# Reading orbital energies from a spin-orbit gap

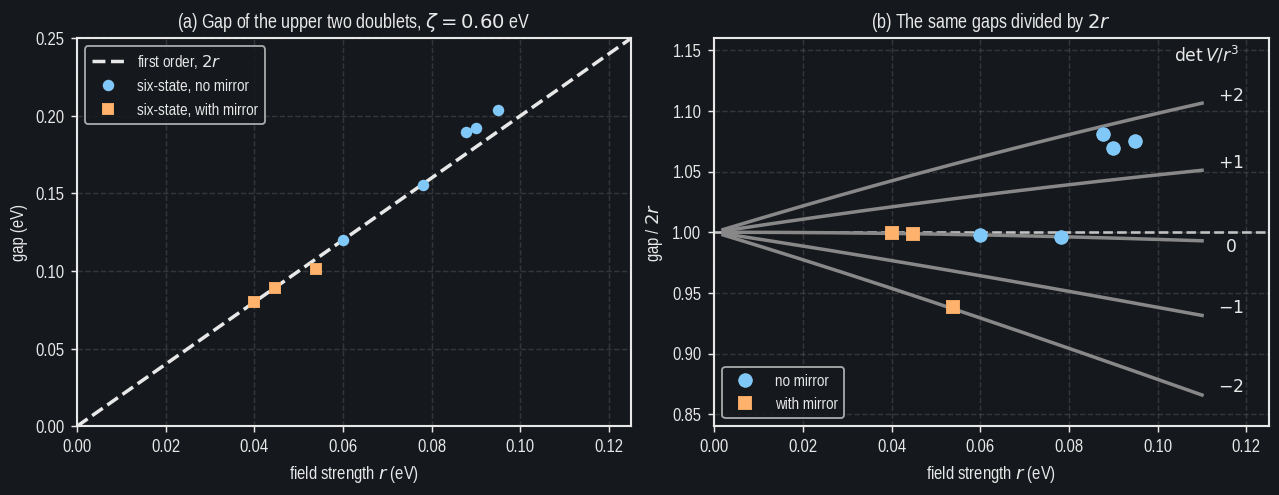

The model is one electron in a p shell with spin-orbit coupling $\zeta\,\mathbf L\cdot\mathbf S$ and an electrostatic field $V$, a real, symmetric, traceless $3\times3$ matrix acting on the orbitals. Its strength $r$ is defined by $\mathrm{tr}\,V^2=6r^2$. Without the field, four states with $j=3/2$ lie $3\zeta/2=0.90$ eV above two with $j=1/2$. The field splits the upper four into two doublets, whose gap is plotted. First order ignores mixing with $j=1/2$; the six-state points include it exactly. Orange fields keep the mirror plane $z\to-z$, while blue ones contain components that break it.

## 1. Does the strongest field depart most from first order?

Look at the three blue points high up in panel (b), and compare their heights from right to left. The weakest of these three fields has the largest relative departure, so strength alone can't set the correction.

The grey curves supply the second variable, $k=\det V/r^3$. Rotating the field in space leaves the energies unchanged, so only the three eigenvalues of $V$ matter. Their sum is zero, and $r$ and $k$ fix the rest: $r$ measures how strong the field is, $k$ its shape. The leftmost of the three points has the largest $k$, which outweighs its slightly smaller $r$.

## 2. What gap would the rightmost orange point have if its field were reversed?

Replacing $V$ by $-V$ keeps $r$ and the mirror, but changes the sign of $\det V$. Find the curve that passes through the orange point, go to the curve with the opposite label, and read its height at the same $r\approx0.054$ eV. Multiplied by $2r\approx0.108$ eV, that height gives a gap of about 0.114 eV. The plotted field gives only about 0.101 eV.

First order predicts the same gap for both. The difference comes from the $j=1/2$ doublet below. Its second-order push on the upper states contains the field twice and is the same for $V$ and $-V$, whereas the first-order splitting turns upside down. The push therefore widens the gap in one case and narrows it in the other.

## 3. What gap would the original orange field give if $\zeta$ were only 0.30 eV?

No new curves are needed. Write $H(V,\zeta)$ for the Hamiltonian. Since it is linear in both arguments,

$$H(V,\zeta/2)=\tfrac12H(2V,\zeta).$$

Halving the spin-orbit coupling thus has the same effect on the ratio gap$/2r$ as doubling the field. Doubling $V$ multiplies both $\det V$ and $r^3$ by eight, so $k$ stays the same.

Follow the curve through the orange point to twice its $r$, near the right end of the curve. Multiply the height there by the *original* $2r\approx0.108$ eV. The result is about 0.094 eV.

The horizontal axis of panel (b) can therefore be read as $r/\zeta$ in disguise. Moving right along a grey curve shows what happens to a fixed field as spin-orbit coupling weakens.

## 4. What would the orbital energies be without spin-orbit coupling, for the leftmost of the three high blue points?

With $\zeta=0$, the orbital energies are the eigenvalues $v$ of $V$. Zero trace and $\mathrm{tr}\,V^2=6r^2$ give their equation:

$$v^3-3r^2v-kr^3=0.$$

The point's position supplies both unknowns. Its horizontal coordinate is $r\approx0.088$ eV. Its height, interpolated between the two upper curves, gives $k\approx1.85$. The substitution $v=2r\cos\theta$ turns the equation into $\cos3\theta=k/2$, with the solutions

$$v\approx1.98\,r,\quad-0.77\,r,\quad-1.21\,r.$$

One orbital lies high and two lie low. The upper spacing is $2.75\,r\approx0.24$ eV, and the lower one is $0.44\,r\approx0.04$ eV.

How well does the reading fix these two spacings? Suppose that $k$ is uncertain by 0.05:

| $k$ | upper spacing (eV) | lower spacing (eV) |
|---|---:|---:|
| 1.80 | 0.238 | 0.046 |
| 1.90 | 0.246 | 0.032 |

The upper spacing hardly moves, but the lower one changes by about a third. The reason is that $k=2$ is the largest value a traceless field can have, and there the two lower orbitals coincide. Close to this limit their spacing grows as $\sqrt{2-k}$, so a small error in $k$ becomes a large relative error in the spacing.

The same square root works in reverse for the orange point of question 2. It lies close to the opposite limit, where the two *upper* orbitals coincide. A true $k$ only 0.04 away from that limit would already separate them by

$$\frac{2}{\sqrt3}\,r\sqrt{0.04}\approx0.012\ \text{eV}.$$

A point can thus seem to sit on the limiting curve while its orbitals are still clearly split.